# Landau levels in crossed electric and magnetic fields

## The problem and the result

An electron of charge $-e$, with $e>0$, and isotropic mass $m$ moves nonrelativistically and without scattering in the $xy$ plane. The fields are static and uniform, $\mathbf B=B\hat{\mathbf z}$ and $\mathbf F=F\hat{\mathbf x}$, with $B>0$ and $F>0$. SI units are used. The electrostatic potential is $-Fx$, so the Hamiltonian is

$$H=\frac{\boldsymbol\pi^2}{2m}+eFx,\qquad \boldsymbol\pi=\mathbf p+e\mathbf A,\qquad \nabla\times\mathbf A=\mathbf B. \tag{1}$$

The velocity operator is $\boldsymbol\pi/m$. Spin and any valley label are taken to be conserved and to add at most a constant to the energy, which we omit. We define the cyclotron frequency, the magnetic length, a speed and a displacement:

$$\omega_c=\frac{eB}{m},\qquad \ell=\sqrt{\frac{\hbar}{eB}},\qquad v_d=\frac FB,\qquad \delta=\frac{mF}{eB^2}. \tag{2}$$

These definitions imply $\omega_c\delta=v_d$, $eF\delta=mv_d^2$ and $eF\ell^2=\hbar v_d$.

Three statements are to be proved. First, the energies are

$$E_{nk}=\hbar\omega_c\left(n+\tfrac12\right)+eFX+\tfrac12mv_d^2,\qquad X=-k\ell^2-\frac{mF}{eB^2}, \tag{3}$$

where $n=0,1,2,\dots$, $X$ is the mean $x$ coordinate of the state, and $k$ is its wave number along $y$ in the gauge $\mathbf A=Bx\hat{\mathbf y}$. Second, each of these states has the mean velocity

$$\mathbf v_d=\frac{\mathbf F\times\mathbf B}{B^2}=-\frac FB\,\hat{\mathbf y}. \tag{4}$$

Third, for a uniform sheet density $n_s$ the conductivity tensor, defined by $j_i=\sum_j\sigma_{ij}F_j$ with $\mathbf j$ the current per unit width, is

$$\sigma_{xx}=\sigma_{yy}=0,\qquad \sigma_{yx}=-\sigma_{xy}=\frac{n_se}{B}. \tag{5}$$

The first derivation solves the Schrödinger equation in a chosen gauge. The second works with commutators and equations of motion and uses no wave function.

## First derivation: the wave equation in the Landau gauge

### Separation of variables

Choose $\mathbf A=Bx\hat{\mathbf y}$ and impose periodic boundary conditions over a length $L_y$, with $x$ unbounded. The Hamiltonian contains no $y$ and therefore commutes with $p_y$. Its eigenfunctions can be taken as

$$\psi(x,y)=\frac{\exp(iky)}{\sqrt{L_y}}\,u(x),$$

with $k$ an integer multiple of $2\pi/L_y$. On such a function $\pi_y$ acts as multiplication by $\hbar k+eBx=m\omega_c(x+k\ell^2)$. The Schrödinger equation becomes

$$\left[-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}+\tfrac12m\omega_c^2(x+k\ell^2)^2+eFx\right]u=Eu. \tag{6}$$

### Spectrum and eigenfunctions

The potential in (6) is a parabola plus a linear term, and hence a displaced parabola of the same curvature. Put $s=x+k\ell^2$ and use $eF=m\omega_c^2\delta$. Then

$$\tfrac12m\omega_c^2s^2+eFs-eFk\ell^2=\tfrac12m\omega_c^2(s+\delta)^2-\tfrac12mv_d^2-eFk\ell^2.$$

The minimum lies at $s=-\delta$, that is, at $x=X=-k\ell^2-\delta$. Equation (6) is thus the equation of a harmonic oscillator of frequency $\omega_c$ centred on $X$, with an added constant. Its normalisable solutions are $u=\varphi_n(x-X)$, where

$$\varphi_n(\xi)=\frac{\mathrm H_n(\xi/\ell)}{\sqrt{2^n\,n!\,\sqrt\pi\,\ell}}\exp\left(-\frac{\xi^2}{2\ell^2}\right) \tag{7}$$

and $\mathrm H_n$ is the Hermite polynomial with leading coefficient $2^n$. The eigenvalues are

$$E_{nk}=\hbar\omega_c\left(n+\tfrac12\right)-\hbar kv_d-\tfrac12mv_d^2. \tag{8}$$

Plane waves are complete in $y$, and for each $k$ the oscillator functions are complete in $x$, so no state has been missed.

To express (8) through the position of the state, substitute $-k\ell^2=X+\delta$. This gives $-\hbar kv_d=eFX+mv_d^2$, which turns (8) into (3). The term $\tfrac12mv_d^2$ therefore carries a minus sign when the energy is written in terms of $k$ and a plus sign when it is written in terms of $X$. Since $\varphi_n^2$ is even, $\langle x\rangle=X$. The term $eFX$ in (3) is consequently the mean potential energy, and the other two terms make up the mean kinetic energy.

### Velocity

The function $\varphi_n$ is real and $A_x=0$, so the probability current along $x$ vanishes at every point. Along $y$ the velocity operator acts as

$$\frac{\pi_y}{m}=\omega_c(x+k\ell^2)=\omega_c(x-X)-v_d. \tag{9}$$

The first term on the right is odd about $X$ and averages to zero in the even density $\varphi_n^2$. Hence $\langle\pi_y\rangle/m=-v_d$ for every $n$ and $k$, which is (4). The group velocity obtained from (8), $\hbar^{-1}\partial E_{nk}/\partial k=-v_d$, has the same value.

### Density and current

Let the states be populated incoherently, with an occupation $\nu_n$ that is summed over spin and valley and is independent of $k$. Write $\nu=\sum_n\nu_n$ for the filling factor. In the limit $L_y\to\infty$, the sum $L_y^{-1}\sum_k$ becomes $\int dk/2\pi=\int dX/2\pi\ell^2$. The density is then

$$n_s=\sum_n\nu_n\int\frac{dX}{2\pi\ell^2}\,\varphi_n^2(x-X)=\frac{\nu}{2\pi\ell^2}=\nu\,\frac{eB}{h}, \tag{10}$$

independent of $x$ and of $F$. Weighting the same integral with the charge $-e$ and the velocity (9) gives

$$j_y=-e\sum_n\nu_n\int\frac{dX}{2\pi\ell^2}\left[\omega_c(x-X)-v_d\right]\varphi_n^2(x-X)=\frac{n_se}{B}\,F,$$

while $j_x=0$. Thus $\sigma_{xx}=0$ and $\sigma_{yx}=n_se/B$. The mass is isotropic, so the choice of the $x$ axis along $\mathbf F$ was arbitrary. Rotating field and current together by a right angle gives $\sigma_{yy}=0$ and $\sigma_{xy}=-n_se/B$, which completes (5). By (10), the Hall conductivity can also be written $\sigma_{yx}=\nu e^2/h$.

## Second derivation: operator algebra without a choice of gauge

### Equations of motion

For any vector potential with curl $B\hat{\mathbf z}$, the canonical commutation relations give

$$[x_i,\pi_j]=i\hbar\delta_{ij},\qquad [\pi_x,\pi_y]=-i\hbar e\,(\partial_xA_y-\partial_yA_x)=-i\hbar eB, \tag{11}$$

where $\delta_{ij}$ is the Kronecker symbol. The Heisenberg equation $\dot O=(i/\hbar)[H,O]$ then yields

$$\dot\pi_x=-eF-\omega_c\pi_y,\qquad \dot\pi_y=\omega_c\pi_x. \tag{12}$$

These linear equations have one constant solution, $\pi_x=0$ and $\pi_y=-mF/B$, at which the electric and magnetic forces cancel. We measure the kinetic momentum from that value:

$$\Pi_x=\pi_x,\qquad \Pi_y=\pi_y+mv_d.$$

Adding a constant changes no commutator, so $[\Pi_x,\Pi_y]=-i\hbar eB$. The electric field drops out of the equations of motion, which read $\dot\Pi_x=-\omega_c\Pi_y$ and $\dot\Pi_y=\omega_c\Pi_x$. The vector $\boldsymbol\Pi$ rotates counterclockwise at the frequency $\omega_c$.

### Two independent canonical pairs

Define the guiding-centre operators

$$\hat X=x-\frac{\Pi_y}{eB},\qquad \hat Y=y+\frac{\Pi_x}{eB}. \tag{13}$$

From (11), $[\hat X,\Pi_x]=i\hbar-i\hbar=0$ and $[\hat Y,\Pi_y]=i\hbar-i\hbar=0$, while $[\hat X,\Pi_y]$ and $[\hat Y,\Pi_x]$ vanish term by term. The guiding centre therefore commutes with both components of $\boldsymbol\Pi$. Its own components satisfy

$$[\hat X,\hat Y]=[\hat X,y]=-\frac{[\Pi_y,y]}{eB}=i\ell^2. \tag{14}$$

From the rotating momentum we form

$$a=\frac{\Pi_x-i\Pi_y}{\sqrt{2\hbar eB}},\qquad [a,a^\dagger]=1,\qquad \boldsymbol\Pi^2=2\hbar eB\left(a^\dagger a+\tfrac12\right).$$

In a gauge that is linear in the coordinates, $\Pi_x,\Pi_y,\hat X,\hat Y$ are an invertible linear combination of $x,y,p_x,p_y$, apart from constants. Any other gauge on the plane is reached by a unitary phase transformation. By the Stone–von Neumann theorem, the space of orbital states is then the product of one oscillator space, on which $a$ acts, and one space of functions of $X$, on which $\hat X$ and $\hat Y$ act. No further orbital label exists.

### Spectrum

Insert $\pi_y=\Pi_y-mv_d$ and $x=\hat X+\Pi_y/eB$ into (1):

$$H=\frac{\boldsymbol\Pi^2}{2m}-v_d\Pi_y+\tfrac12mv_d^2+eF\hat X+\frac FB\,\Pi_y.$$

The two terms linear in $\Pi_y$ cancel, leaving

$$H=\hbar\omega_c\left(a^\dagger a+\tfrac12\right)+eF\hat X+\tfrac12mv_d^2. \tag{15}$$

The operators $a^\dagger a$ and $\hat X$ commute and can be diagonalised together. The operator $a^\dagger a$ is non-negative, and $a$ lowers its eigenvalue by one while multiplying the squared norm of the state by that eigenvalue. A non-integer eigenvalue would lead, after repeated lowering, to a negative squared norm. The eigenvalues are therefore $n=0,1,2,\dots$, all of which are reached by applying $a^\dagger$ to the lowest state. By (14), the unitary operator $\exp(-ib\hat Y/\ell^2)$ shifts $\hat X$ by an arbitrary real distance $b$, so the eigenvalues $X$ cover the real line.

Replacing the operators in (15) by their eigenvalues gives the energy in (3). To connect $X$ with the label $k$, evaluate (13) in the gauge $\mathbf A=Bx\hat{\mathbf y}$. There $\hat X=-p_y/eB-\delta$, whose eigenvalue is $-k\ell^2-\delta$, as stated in (3).

### Drift

Equations (14) and (15) give

$$\frac{d\hat X}{dt}=0,\qquad \frac{d\hat Y}{dt}=\frac i\hbar\,eF\,[\hat X,\hat Y]=-\frac FB,\qquad a(t)=a(0)\exp(-i\omega_ct). \tag{16}$$

These are operator identities, so the guiding centre moves at $\mathbf v_d$ in every state. The velocity of the electron itself is

$$\frac{\boldsymbol\pi}{m}=\mathbf v_d+\frac{\boldsymbol\Pi}{m}.$$

The components of $\boldsymbol\Pi$ are linear in $a$ and $a^\dagger$, which change $n$ by one. Their means vanish in any wave packet of definite $n$ and in any mixture of such packets. This proves (4), and together with (13) it shows that $\langle x\rangle=\langle\hat X\rangle$ in these states. In a superposition of different $n$, the mean of $\boldsymbol\Pi$ rotates at $\omega_c$, and the velocity averaged over one cyclotron period is again $\mathbf v_d$.

### Counting and conductivity

By (14), the operator $T=\exp(iL_y\hat X/\ell^2)$ shifts $\hat Y$ by $L_y$, and it commutes with $\hat X$ and $\boldsymbol\Pi$. It therefore translates $y$ by $L_y$ and leaves $x$, $\boldsymbol\pi$ and $H$ unchanged. To count states, require that $T$ act as one fixed phase. The allowed values of $X$ are then spaced by $2\pi\ell^2/L_y$. A strip of width $L_x$ contains $L_xL_y/2\pi\ell^2$ of them, so each level holds $eB/h$ orbital states per unit area, and a filling factor $\nu$ corresponds to $n_s=\nu eB/h$.

Every electron has the mean velocity $\mathbf v_d$, so a uniform population carries the current

$$\mathbf j=-en_s\mathbf v_d=\frac{n_se}{B}\,\hat{\mathbf z}\times\mathbf F. \tag{17}$$

The components of this vector equation are (5).

## What each route assumes

**Shared premises.** Both routes start from (1): a parabolic, isotropic band, uniform static fields with $B\neq0$, no boundary in $x$, and no scattering. The field $\mathbf F$ is the total in-plane electric field acting on the electron. Neither route expands in $F$, so within these premises the current (17) is linear in $F$ at every field strength.

Both routes also take the population as given. The energy (3) has no lower bound as $X\to-\infty$, so the uniform population is specified as a current-carrying state and is not obtained by minimising the energy. At fixed $n_s$, equation (5) varies smoothly with $B$. It equals an integer multiple of $e^2/h$ at those fields for which $\nu$ is an integer, and the model has no plateau around these fields.

**The wave-equation route** needs a gauge that preserves translation symmetry perpendicular to $\mathbf F$, periodicity along $y$, and the known eigenfunctions of the oscillator. It supplies the wave functions (7) and the distribution of current within each state. Its label $k$ depends on the gauge: adding an integer multiple of $h/eL_y$ to $A_y$ shifts the $k$ of a given physical state and leaves its $X$ unchanged.

The separation of variables does not require the potential to be linear. Replace $eFx$ in (6) by a smooth $U(x)$ for which the reduced equation has bound states. The mean force in a bound state vanishes, so $m\omega_c^2\langle x+k\ell^2\rangle+\langle U'\rangle=0$. The first equality in (9) then gives

$$\frac{\langle\pi_y\rangle}{m}=-\frac{\langle U'\rangle}{eB}.$$

Each state drifts according to the electric field averaged over its own density. Linearity of $U$ is the premise that makes this velocity the same for all states.

**The algebraic route** needs the commutator $[\pi_x,\pi_y]$ to be a constant and the equations of motion (12) to be linear. It needs no particular gauge, and periodicity enters at the counting step alone. It supplies the time evolution (16) of arbitrary wave packets and shows that (15) is gauge independent.

Its equations of motion also extend to interacting electrons. Take $N$ electrons of equal mass with a pair potential that depends on the differences $\mathbf r_i-\mathbf r_j$. This potential is unchanged by a common translation and so commutes with $\sum_i\boldsymbol\pi_i$. The average $N^{-1}\sum_i\boldsymbol\pi_i$ then obeys (12), and the centre of mass, averaged over a cyclotron period, moves at $\mathbf v_d$. Equation (17) holds for the period-averaged current of this interacting system.

## A model inversion layer at the breakdown scale

Define the field at which the potential energy changes by one level spacing over one magnetic length, and measure $F$ in that unit:

$$F_*=\frac{\hbar\omega_c}{e\ell},\qquad f=\frac{F}{F_*}.$$

From (2), $\delta=f\ell$, $v_d=f\omega_c\ell$ and $\tfrac12mv_d^2=\tfrac12f^2\hbar\omega_c$. At $F=F_*$ each state of given $k$ is displaced by one magnetic length, and its drift energy equals the zero-point energy.

Model the inversion layer of a silicon MOSFET as a single subband with an assumed in-plane mass of 0.2 times the free-electron mass. Assume also that there are 4 spin and valley components, each with the level $n=0$ full and the higher levels empty. The numbers that follow belong to this model. At a magnetic field of 10 T, the level spacing is 5.79 meV and the magnetic length is 8.11 nm, so that $F_*$ is 7.13 kV/cm. The density is 9.67 × 10¹¹ cm⁻² and $\sigma_{yx}$ is 1.55 × 10⁻⁴ S. At $F=F_*$ the drift speed is 71.3 km/s, the drift energy is 2.89 meV, and the Hall current per unit width is 111 A/m.

Equation (5) gives $\sigma_{xx}=0$ at $F_*$ as at any other field, because $\hat X$ is conserved. Transport along $\mathbf F$ requires a perturbation that changes $X$. By (3), the states $(0,X)$ and $(1,X-d)$ have equal energies when

$$d=\frac{\hbar\omega_c}{eF}=\frac{\ell}{f}.$$

Their wave numbers differ by $q=d/\ell^2$, which we take to be a multiple of $2\pi/L_y$. A static potential $V_0\cos qy$ connects them with the matrix element $V_0S/2$, where $S$ is the overlap of their $x$-dependent factors. Equation (7) gives $\varphi_1(\xi)=\sqrt2\,(\xi/\ell)\,\varphi_0(\xi)$. The product of the two Gaussians is centred at $\xi=-d/2$, and the integral is

$$S=\int_{-\infty}^{\infty}\varphi_1(\xi+d)\,\varphi_0(\xi)\,d\xi=\frac{d}{\sqrt2\,\ell}\exp\left(-\frac{d^2}{4\ell^2}\right).$$

Inserting $d=\ell/f$ gives

$$S^2=\frac{1}{2f^2}\exp\left(-\frac{1}{2f^2}\right). \tag{18}$$

For the model layer, with $q$ matched to the field in each row, the values are:

| $f$ | $F$ (kV/cm) | $d$ (nm) | $S^2$ |
|---|---|---|---|
| 0.1 | 0.713 | 81.1 | 9.64 × 10⁻²¹ |
| 0.2 | 1.43 | 40.6 | 4.66 × 10⁻⁵ |
| 0.5 | 3.57 | 16.2 | 0.271 |
| 1 | 7.13 | 8.11 | 0.303 |

As $f\to0$, expression (18) vanishes faster than any power of $f$. It has the form $z\exp(-z)$ with $z=1/2f^2$, and so reaches its maximum, $\exp(-1)$, at $F=F_*/\sqrt2$. A transition from the full level to the empty one moves the charge $-e$ by $-d$ along $x$ and thus carries current along $\mathbf F$. In this sense $F_*$ is the breakdown scale of the model: the overlap $S$ of equal-energy states of the two levels is exponentially suppressed for $F\ll F_*$ and is largest at $F=F_*/\sqrt2$.

The squared overlap $S^2$ of (18) is plotted against $f$, with $q$ matched to the field at each point and the tabulated values marked; for the model layer at 10 T, $f=1$ corresponds to 7.13 kV/cm. The curve is indistinguishable from zero on this scale up to about $f$ = 0.2 and then rises steeply to its maximum. Beyond the maximum it falls off, at large $f$ as $1/2f^2$, because the two orthogonal oscillator functions approach a common centre.

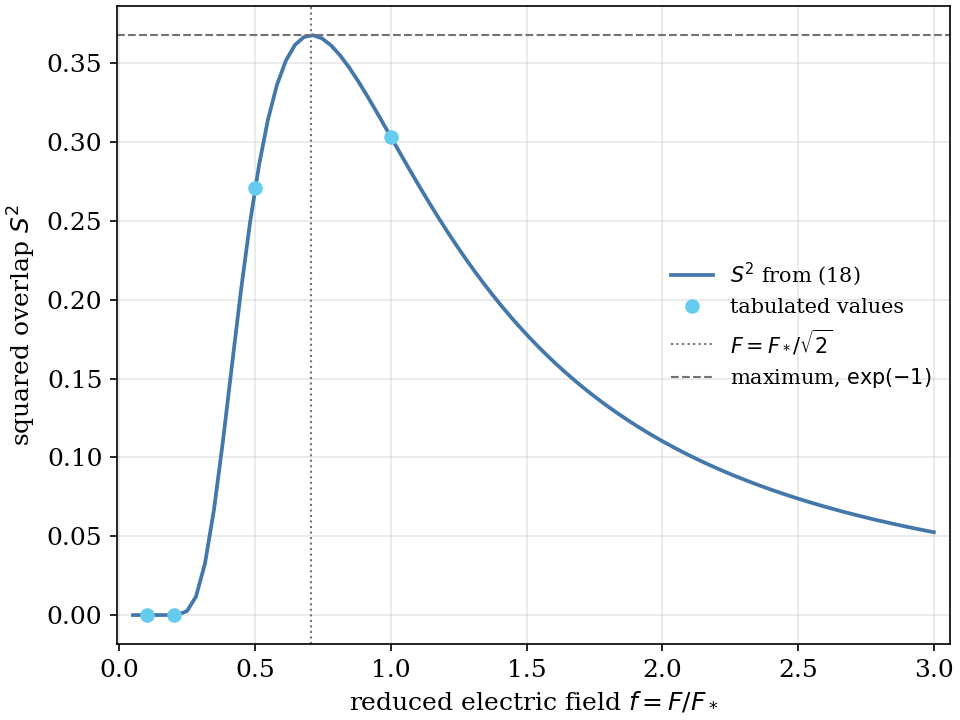

